Depletion and charge storage in a cylindrical pinned photodiode

Problem

A germanium pillar stands on silicon. Its n-type interior has radius R = 0.3 µm and is surrounded by a grounded p⁺ sidewall. The static relative permittivity of germanium is εr = 16.2 (compiled value, Ioffe Institute, 300 K), and ε = εr ε₀. Three parameters are assumed: a donor density Nd = 6 × 10¹⁶ cm⁻³, a height L = 3 µm and a built-in voltage Vbi = 0.5 V. The numerical results therefore belong to this model pillar.

Electrons are stored in an undepleted core of radius r around the axis. The reverse bias V is the voltage of the core relative to the sidewall, so the electrostatic potential of the core lies V + Vbi above that of the sidewall. The elementary charge q is positive. Use these premises:

• The donors are uniform and fully ionised.
• The depletion edge is sharp, with no thermal smearing. The core is neutral, with electron density Nd, and the shell between r and R holds no mobile charge.
• The sidewall is so heavily doped that its own depletion width and potential drop are set to zero.
• The field is static and purely radial over the whole height. The end faces are ignored, so no property of the silicon enters.

(a) Derive the relation between V and r.
(b) Find the pinch-off voltage Vp at which the core disappears.
(c) Find the core radius and the number of stored electrons in the full well, defined here as the state V = 0.
(d) Derive the capacitance, evaluate it for the full well, and find how it behaves at pinch-off.
(e) Find the bias at which half of the full-well electrons remain.

Solution

At each prompt, write down your answer before reading on.

(a) The depletion law

Let ρ be the distance from the axis. Take a coaxial cylinder of height L whose radius ρ lies between r and R.

Predict: how much net charge does this cylinder enclose?

The neutral core contributes nothing. The depleted shell contributes its donor charge, qNd π(ρ² − r²)L. Gauss's law sets this equal to εE times the area 2πρL, so the outward field is

E(ρ) = qNd (ρ² − r²)/(2ερ).   (1)

The field is zero at the edge of the core and points towards the sidewall. It therefore pushes electrons towards the axis, where they are stored.

Predict: equation (1) has one term proportional to ρ and one proportional to 1/ρ. What does each give when you integrate?

The first gives a difference of squares and the second a logarithm. The potential drop from core to sidewall is the integral of E from r to R:

V + Vbi = (qNd/(2ε)) [(R² − r²)/2 − r² ln(R/r)].

Taking out a factor 1/2 gives the depletion law,

V + Vbi = (qNd/(4ε)) [R² − r² − 2r² ln(R/r)].   (2)

It holds under the four premises for 0 < r < R.

Predict: what should equation (2) become when the depleted shell, of width w = R − r, is much thinner than R?

To second order in w, R² − r² = 2Rw − w² and 2r² ln(R/r) = 2Rw − 3w². The bracket is then 2w², and V + Vbi = qNd w²/(2ε). The radius has dropped out, leaving the law of a planar one-sided junction.

(b) Pinch-off

Predict: the logarithm in equation (2) diverges as r → 0. Does it take an infinite voltage to empty the pillar?

It does not, because r² ln(R/r) tends to zero. The potential drop reaches the finite value

U = qNd R²/(4ε),   so that   Vp = U − Vbi.   (3)

In SI units the ingredients are

q = 1.602 × 10⁻¹⁹ C,
Nd = 6.00 × 10²² m⁻³,
R² = 9.00 × 10⁻¹⁴ m²,
ε = 1.434 × 10⁻¹⁰ C/(V m).

The units combine as C × m⁻³ × m² divided by C/(V m), which leaves volts. The results are

U = 1.508 V,
Vp = 1.508 V − 0.5 V = 1.008 V.

Since U is proportional to Nd R², doubling the radius at fixed doping multiplies Vp + Vbi by four.

(c) The full well

Introduce x = r²/R², the fraction of the cross-section that is undepleted. Then 2 ln(R/r) = −ln x, and equation (2) reads V + Vbi = U(1 − x + x ln x). Subtracting this from Vp + Vbi = U gives

(Vp − V)/U = x(1 − ln x).   (4)

Predict: can one bias correspond to two different core radii?

The derivative of the right side is −ln x, which is positive for 0 < x < 1. The right side thus rises steadily from 0 to 1, and each bias between −Vbi and Vp has a single core radius.

At V = 0 the left side is Vp/U = 0.6684. Solving equation (4) numerically gives x₀ = 0.3061, so the full-well core radius is

r₀ = R√x₀ = 166 nm.

The number of stored electrons is the density times the core volume:

N = Nd πr²L = Nd πR²L x.   (5)

The pillar has volume πR²L = 8.48 × 10⁻¹³ cm³ and contains 5.09 × 10⁴ donors. The full well therefore holds

N₀ = 1.56 × 10⁴ electrons.

The remaining fraction 1 − x₀ of the pillar is already depleted by the built-in voltage.

(d) The capacitance

The depleted shell carries the charge Q = qNd π(R² − r²)L. Each electron removed from the core adds q to it, so the differential capacitance is Cj = dQ/dV = −q dN/dV.

Predict: a small rise in V removes electrons from the edge of the core, at radius r, and adds an opposite charge at radius R. What capacitance does that geometry suggest?

Differentiate Q and equation (2) with respect to r:

dQ/dr = −2πqNd rL,
dV/dr = (qNd/(4ε)) [−2r − 4r ln(R/r) + 2r] = −(qNd/ε) r ln(R/r).

In the ratio the factor qNd r cancels, and the capacitance per length is

Cj/L = 2πε/ln(R/r) = 4πε/ln(1/x).   (6)

This is the capacitance of two coaxial cylinders of radii r and R. The doping enters through the value that r takes at a given bias.

For the full well, 2πε = 0.901 fF/µm and ln(R/r₀) = 0.592. Hence Cj/L = 1.52 fF/µm, and the whole pillar has the capacitance C₀ = 4.57 fF.

Predict: what happens to Cj as V approaches Vp, and how quickly?

As r → 0 the logarithm in equation (6) diverges, so Cj tends to zero. To express this through the bias, put s = ln(1/x). Equation (4) becomes (Vp − V)/U = (1 + s) exp(−s), and taking logarithms gives

ln[U/(Vp − V)] = s − ln(1 + s).

The right side divided by s tends to 1 as s grows. Within the sharp-edge model, therefore,

Cj/L ≈ 4πε/ln[U/(Vp − V)]   as V → Vp from below,   (7)

in the sense that the ratio of the two sides tends to 1. The capacitance vanishes logarithmically, more slowly than any positive power of Vp − V. By equation (6), halving Cj requires squaring the undepleted fraction x.

(e) Half of the charge

Predict: does the well become half empty below, at or above the bias Vp/2?

The capacitance falls as V rises, so the first half of the voltage swing removes more electrons than the second. The well must be half empty below Vp/2.

By equation (5), half of the electrons remain at x = x₀/2 = 0.153. Equation (4) then gives

V = Vp − U x(1 − ln x) = 0.344 V,

which is below Vp/2 = 0.504 V.

Equations (4) to (6) give the state at any filling. The last entry in each line below is q/Cj, the fall in core voltage per added electron.

N = N₀: r = 166 nm, V = 0 V, Cj = 4.57 fF, q/Cj = 35.1 µV
N = N₀/2: r = 117 nm, V = 0.344 V, Cj = 2.88 fF, q/Cj = 55.6 µV
N = N₀/10: r = 52.5 nm, V = 0.801 V, Cj = 1.55 fF, q/Cj = 103 µV

An electron added to a nearly empty well thus moves the core voltage further than one added to a full well.

How does the well empty as the bias rises? The plot shows N/N₀ from equations (4) and (5) for R = 0.3 µm, Nd = 6 × 10¹⁶ cm⁻³ and Vbi = 0.5 V, beside the straight line that a constant capacitance would give between the same end points. The curve, whose slope is −Cj/(qN₀), falls most steeply at the full well, passes one half at 0.344 V instead of the line's 0.504 V, and flattens towards pinch-off at 1.008 V.

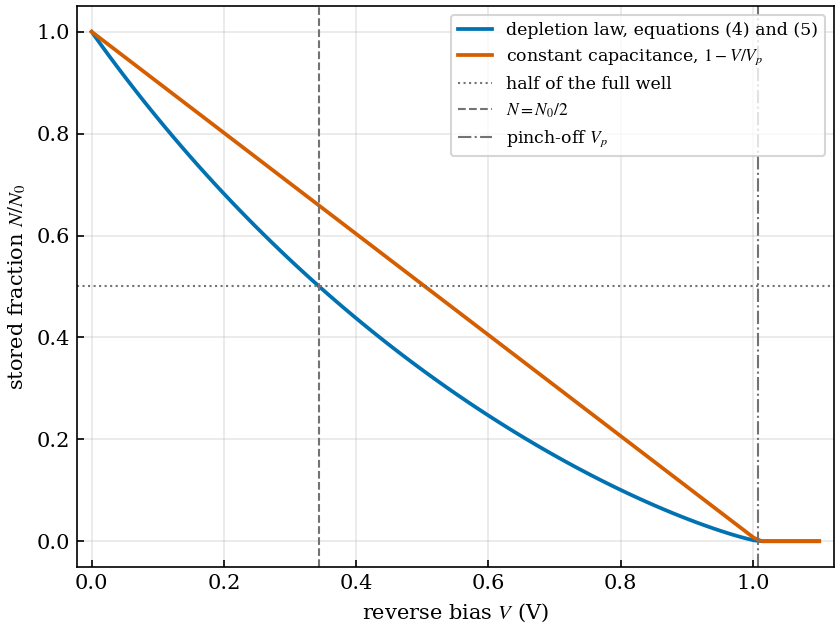

Predict: would the product C₀Vp overestimate or underestimate the full-well charge qN₀?

It overestimates it, because C₀ is the largest capacitance between V = 0 and Vp. With s₀ = ln(1/x₀), equations (3) and (5) give qN₀ = 4πεLUx₀, equation (4) gives Vp = Ux₀(1 + s₀), and equation (6) gives C₀ = 4πεL/s₀. Together they yield

C₀Vp/(qN₀) = 1 + 1/s₀ = 1.84.